Why does water take so long to leave a small analyser housing with a throttled pump?

My residual-gas analyser housing has volume V = 0.50 L and wall area A = 500 cm², and sits at T = 300 K. The throttled pump provides S = 1.0 L/s at the housing, so I expected water (mass m = 18 amu) to leave with time constant V/S = 0.50 s. For a model wall, assume a residence time τ = 2 s, a sticking probability s = 0.1 and 1.0 × 10¹⁵ sites per cm². The initial water pressure is p₀ = 1.0 × 10⁻⁵ Pa.

What is the emptying time, and how long does it take to reach p₁ = 1.0 × 10⁻⁷ Pa? What if I open the throttle to S′ = 10 L/s, starting with the same wall load?

Answer

The emptying time is the residence time multiplied by the mean number of stays on the wall.

1. Balances

Take a uniform Maxwellian gas at the wall temperature, with number density n and pressure p = nkT, where k is Boltzmann's constant. The wall holds N molecules, dilute enough that s and τ are constant and desorption is first order. Assume no other source or sink of water besides wall and pump.

The impingement flux is nv/4, with mean speed v = √(8kT/πm). The wall therefore captures Cn molecules per second, where C = sAv/4:

dN/dt = Cn − N/τ  (1)

V dn/dt = N/τ − (C + S)n  (2)

2. Quasi-steady gas

Set the left side of (2) to zero, a step checked in part 4:

n = N/[τ(C + S)]  (3)

Inserting this in (1) gives dN/dt = −SN/[τ(C + S)]. Both N and p thus decay as exp(−t/τ_eff), with

τ_eff = τ(1 + C/S) = τ[1 + sAv/(4S)]  (4)

A desorbed molecule is pumped before sticking again with probability S/(C + S), so the mean number of stays is the reciprocal, 1 + C/S.

3. Numbers

v = 594 m/s

C = 0.1 × 0.050 m² × 594 m/s ÷ 4 = 0.743 m³/s = 743 L/s

τ_eff = 2 s × 744 = 24.8 min

The time to reach p₁ is

t₁ = τ_eff ln(p₀/p₁) = 24.8 min × 4.61 = 114 min.

By (3), the initial wall load is N₀ = τ(C + S)p₀/(kT) = 3.59 × 10¹⁵ molecules. They occupy 0.72% of the sites, consistent with the dilute premise.

With the throttle opened, (3) gives a starting pressure p₀(C + S)/(C + S′) = 0.988 p₀. The pressure initially changes little, but τ_eff falls to 2.51 min, and p₁ is reached after 11.5 min.

4. Checking the quasi-steady step

Substituting N, n ∝ exp(−t/u) into the full equations (1) and (2) gives

u² − (τ_eff + V/S)u + τV/S = 0.

At u = τ_eff the left side equals −(V/S)τC/S, which is negative, so the larger root exceeds τ_eff. Both roots are positive and sum to τ_eff + V/S. Hence

τ_eff < u_slow < τ_eff + V/S.

Equation (4) therefore holds when V/S ≪ τ_eff. With the throttled pump, the slow time constant exceeds τ_eff by less than the fraction V/(Sτ_eff) = 3.4 × 10⁻⁴. The smaller root, 0.67 ms, is the time constant with which the gas adjusts to the wall load.

The pumping speed S is varied in the plot, which compares τ_eff from (4) with the expected V/S at fixed τ = 2 s, C = 743 L/s and V = 0.50 L. Both throttle settings, marked by points, lie in the range S ≪ C, where τ_eff falls as 1/S but stays about τC/V = 3000 times longer than V/S. Once S exceeds C, most desorbed molecules are pumped before they stick again, and τ_eff levels off at the residence time τ.

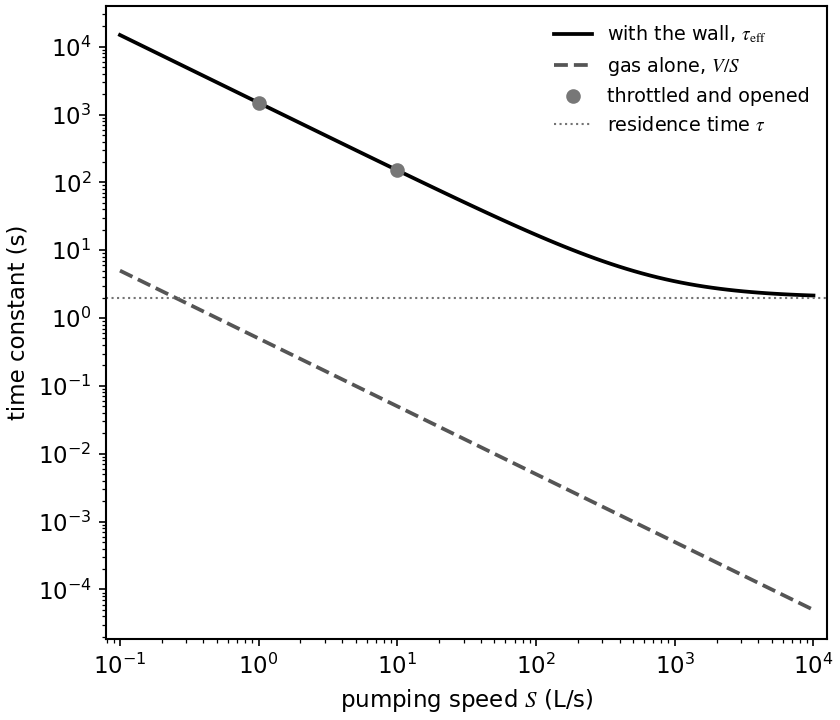

